\section*{Flux and temperature law of thermally smoothed ripples}

\textbf{Claim.} Ions roughen a surface and thermal surface diffusion smooths it. The ripple wavelength that grows fastest obeys
\begin{equation}
\lambda\propto (JT)^{-1/2}\,e^{-E/(2kT)} .
\label{eq:claim}
\end{equation}
At fixed ion flux $J$, a plot of $\ln(\lambda\sqrt T)$ against $1/T$ is a line of slope $-E/(2k)$.

\subsection*{1. Conventions and premises}

The solid fills $z<h(x,y,t)$. The beam travels along $\mathbf e=(\sin\theta,0,-\cos\theta)$ with $0\le\theta<\pi/2$, so $\theta$ is measured from the mean surface normal. $J$ is the number of ions per time through unit area perpendicular to the beam. $k$ is Boltzmann's constant.

\begin{enumerate}
\item Slopes are small and the equation of motion is linear in $h$. Shadowing and redeposition are left out.
\item Each ion deposits an energy $\varepsilon$ with an isotropic Gaussian density of width $\sigma$, centred a distance $a$ along its path below the point of impact. The surface recedes along its normal at a speed equal to $\Lambda$ times the deposited power per volume at the surface point (Sigmund's model).
\item Erosion is expanded in derivatives of $h$. Terms up to the second derivative are kept.
\item The surface has one effective species of atom, of volume $\Omega$, and an isotropic surface energy $\gamma$. Mobile atoms are dilute, with areal density $n$ and isotropic diffusivity $D$.
\item Neither $n$ nor $D$ depends on the ion beam, and
\begin{equation}
nD=n_0D_0\,e^{-E/(kT)},
\label{eq:arr}
\end{equation}
with $n_0D_0$ independent of $T$. Thus $E$ is the activation energy of the product $nD$. If $n$ is itself activated, its formation energy is part of $E$.
\item $\Lambda,\varepsilon,a,\sigma,\gamma,\Omega$ depend neither on $J$ nor on $T$.
\item The ripple wavelength $\lambda$ is that of the Fourier mode with the largest linear growth rate.
\end{enumerate}

\subsection*{2. Erosion speed of a curved surface}

Put the origin at a surface point, with $z$ along the local normal and local incidence angle $\theta$. Nearby the surface is
\begin{equation}
Z=\tfrac12\kappa_xX^2+\kappa_{xy}XY+\tfrac12\kappa_yY^2 ,
\end{equation}
with $\kappa>0$ in a trough. Write $s=\sin\theta$, $c=\cos\theta$.

\emph{Arrivals.} The element above $dX\,dY$ has the upward area vector $(-Z_X,-Z_Y,1)\,dX\,dY$. Its scalar product with $-J\mathbf e$ gives the arrival rate
\begin{equation}
J\,(c+sZ_X)\,dX\,dY .
\end{equation}

\emph{Distance.} An ion landing at $(X,Y,Z)$ has its deposition centre at $(X,Y,Z)+a\mathbf e$. The squared distance from there to the origin is
\begin{equation}
r^2=X^2+Y^2+Z^2+2a(sX-cZ)+a^2 .
\end{equation}

\emph{Speed.} Summing over all arrivals,
\begin{equation}
v=\frac{\Lambda\varepsilon J}{(2\pi)^{3/2}\sigma^3}\iint (c+sZ_X)\,e^{-r^2/(2\sigma^2)}\,dX\,dY .
\label{eq:v}
\end{equation}

\emph{Flat surface.} For $Z=0$, complete the square: $X^2+2asX=(X+as)^2-a^2s^2$. The two Gaussian integrals give $2\pi\sigma^2$, hence
\begin{equation}
V(\theta)=\frac{\Lambda\varepsilon J}{\sqrt{2\pi}\,\sigma}\;c\;e^{-a^2c^2/(2\sigma^2)} .
\label{eq:V}
\end{equation}
A flat surface receives $Jc$ ions per area and time. With the yield $Y_s$, the number of atoms removed per ion,
\begin{equation}
V=J\,\Omega\,Y_s(\theta)\cos\theta .
\label{eq:yield}
\end{equation}
Comparison with \eqref{eq:V} shows that $Y_s$ depends neither on $J$ nor on $T$.

\emph{First order in curvature.} The term $Z^2$ is of second order and drops. The integrand of \eqref{eq:v} is then the flat one times
\begin{equation}
1+\frac{s}{c}\,Z_X+\frac{ac}{\sigma^2}\,Z .
\end{equation}
Average this over the flat-surface Gaussian, for which
\begin{equation}
\langle X\rangle=-as,\quad \langle X^2\rangle=\sigma^2+a^2s^2,\quad
\langle Y\rangle=\langle XY\rangle=0,\quad \langle Y^2\rangle=\sigma^2 .
\end{equation}
The terms in $\kappa_{xy}$ vanish. The rest is
\begin{equation}
v=V(\theta)\,\bigl[1+g_x\kappa_x+g_y\kappa_y\bigr],
\label{eq:vk}
\end{equation}
\begin{equation}
g_y=\frac{ac}{2},\qquad
g_x=\frac{ac}{2}+\frac{as^2}{c}\left(\frac{a^2c^2}{2\sigma^2}-1\right).
\label{eq:g}
\end{equation}
Since $g_y>0$, a trough curved along $y$ erodes faster than a flat surface, and a crest more slowly. This is the instability.

\subsection*{3. Thermal smoothing}

For small slopes the Gibbs--Thomson relation gives the chemical potential of a surface atom,
\begin{equation}
\mu=\mu_0-\gamma\Omega\nabla^2h ,
\end{equation}
which is higher on crests. By the Nernst--Einstein relation, dilute mobile atoms drift with velocity $-(D/kT)\nabla\mu$. Their current per length is
\begin{equation}
\mathbf j=-\frac{nD}{kT}\nabla\mu=\frac{nD\gamma\Omega}{kT}\nabla\nabla^2h .
\end{equation}
Conservation of atoms, $\partial_th=-\Omega\nabla\!\cdot\mathbf j$, yields Mullins' law:
\begin{equation}
\partial_th=-B\nabla^4h,\qquad
B=\frac{\gamma\Omega^2n_0D_0}{kT}\,e^{-E/(kT)} .
\label{eq:B}
\end{equation}
The factor $1/T$ comes from the mobility $D/kT$.

\subsection*{4. Linear equation of motion}

On a slope $h_x$ the local incidence angle $\chi$ satisfies
\begin{equation}
\cos\chi=\frac{\cos\theta+h_x\sin\theta}{\sqrt{1+h_x^2+h_y^2}} ,
\end{equation}
so $\chi=\theta-h_x$ to first order for $\theta>0$. At $\theta=0$ the angle $\chi$ equals $|\nabla h|$ to first order, but $V'(0)=0$, so $V(\chi)$ has no linear term there either. Curvatures equal $h_{xx}$ and $h_{yy}$ to first order, and the factor $\sqrt{1+|\nabla h|^2}$ between normal and vertical speed differs from 1 in second order. With \eqref{eq:vk} and \eqref{eq:B},
\begin{equation}
\partial_th=-V+V'(\theta)h_x-V\,(g_xh_{xx}+g_yh_{yy})-B\nabla^4h .
\label{eq:eom}
\end{equation}

\subsection*{5. Fastest mode}

Insert $h=-Vt+\epsilon\,e^{i(q_xx+q_yy)+\omega t}$. The slope term gives $iV'q_x$, an imaginary part that moves the ripple sideways. The growth rate is
\begin{equation}
\operatorname{Re}\omega=V(g_xq_x^2+g_yq_y^2)-Bq^4,\qquad q^2=q_x^2+q_y^2 .
\label{eq:R}
\end{equation}
Let $g=\max(g_x,g_y)$, which is positive because $g_y>0$. Then $g_xq_x^2+g_yq_y^2\le gq^2$, with equality when $\mathbf q$ lies along the axis of the larger coefficient. Completing the square,
\begin{equation}
\operatorname{Re}\omega\le Vgq^2-Bq^4=\frac{V^2g^2}{4B}-B\left(q^2-\frac{Vg}{2B}\right)^2 .
\end{equation}
The maximum lies at $q_*^2=Vg/(2B)$, so
\begin{equation}
\lambda=\frac{2\pi}{q_*}=2\pi\sqrt{\frac{2B}{Vg}} .
\label{eq:BH}
\end{equation}
This is the Bradley--Harper wavelength. By \eqref{eq:g}, for $\theta>0$ the wavevector lies along $x$ if $a^2\cos^2\theta>2\sigma^2$ and along $y$ if $a^2\cos^2\theta<2\sigma^2$. The condition contains neither $J$ nor $T$, so changing them does not turn the ripples.

\subsection*{6. The law}

Insert \eqref{eq:yield} and \eqref{eq:B} in \eqref{eq:BH}:
\begin{equation}
\boxed{\;\lambda=2\pi\left[\frac{2\gamma\Omega\,n_0D_0}{kT\,J\,Y_s\,g\cos\theta}\right]^{1/2}e^{-E/(2kT)}\;}
\label{eq:law}
\end{equation}
At fixed $\theta$ and ion energy, everything except $J$, $T$ and the exponential is constant, which proves \eqref{eq:claim}. In logarithms, with a constant $C$ and numerical values in fixed units,
\begin{equation}
\ln(\lambda\sqrt T)=C-\tfrac12\ln J-\frac{E}{2k}\,\frac1T .
\label{eq:plot}
\end{equation}

\begin{itemize}
\item Fixed $J$: the slope against $1/T$ is $-E/(2k)$. The factor $\tfrac12$ comes from the square root in \eqref{eq:BH}.
\item Fixed $T$: $\lambda\propto J^{-1/2}$. Four times the flux halves the wavelength.
\item Without the factor $\sqrt T$ the local slope is
\begin{equation}
\frac{d\ln\lambda}{d(1/T)}=-\frac{E-kT}{2k} .
\end{equation}
Reading it as $-E/(2k)$ gives an activation energy too low by $kT$. The same expression shows that $\lambda$ grows with temperature when $E>kT$.
\end{itemize}

\subsection*{7. Numerical illustration}

Take a model compound-semiconductor surface in the role of GaAs, under Ar$^+$ at $\theta=$ 30$^\circ$ and $J=$ 1 nm$^{-2}$\,s$^{-1}$. The temperatures are $T_1=$ 600 K and $T_2=$ 700 K. All material and cascade parameters are assumed, so the results are the model's:

\begin{itemize}
\item diffusion: $E=$ 1.2 eV, $n_0=$ 10 nm$^{-2}$, $D_0=$ 0.001 cm$^2$\,s$^{-1}$;
\item surface: $\gamma=$ 1 J\,m$^{-2}$, $\Omega=$ 0.02 nm$^3$;
\item erosion: $Y_s=$ 2 at this angle, $a=$ 3 nm, $\sigma=$ 1.5 nm.
\end{itemize}

\emph{Erosion.} Equation \eqref{eq:g} gives $g_x=$ 1.73 nm and $g_y=$ 1.30 nm. The larger is $g_x$, so the wavevector lies along the projected beam and $g=g_x$. The recession speed is $V=$ 0.0346 nm\,s$^{-1}$.

\emph{Smoothing and wavelength.} From \eqref{eq:B} and \eqref{eq:law}:

\begin{center}
\begin{tabular}{lll}
$T$ (K) & $B$ (nm$^4$\,s$^{-1}$) & $\lambda$ (nm)\\
\hline
600 & 4.02 & 72.7\\
700 & 94.9 & 353
\end{tabular}
\end{center}

\emph{Slope.} The two wavelengths give
\begin{equation}
\frac{\ln(\lambda_2\sqrt{T_2})-\ln(\lambda_1\sqrt{T_1})}{1/T_2-1/T_1}=-\frac{E}{2k},
\end{equation}
with magnitude 6963 K. Multiplying this magnitude by $2k$ returns $E=$ 1.20 eV. The same two points plotted as $\ln\lambda$, without $\sqrt T$, would give 1.14 eV, which is 55.8 meV too low.

Inverse temperature $1/T$ is the horizontal axis of the figure, which shows $\lambda\sqrt T$ on a logarithmic scale for $J=$ 1 and 4 nm$^{-2}$\,s$^{-1}$, with $\theta=$ 30$^\circ$ and the material and cascade parameters above held fixed. Both curves are straight lines with the same slope, set by $-E/(2k)$. The line for the larger flux lies lower by a factor of 2 at every temperature.

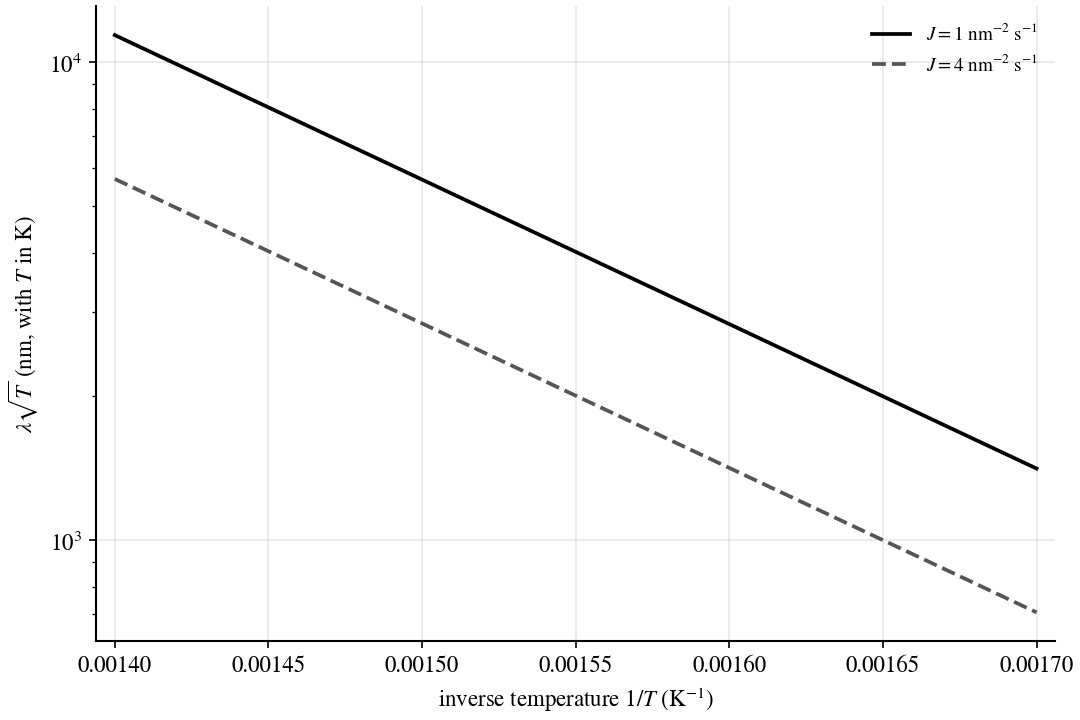

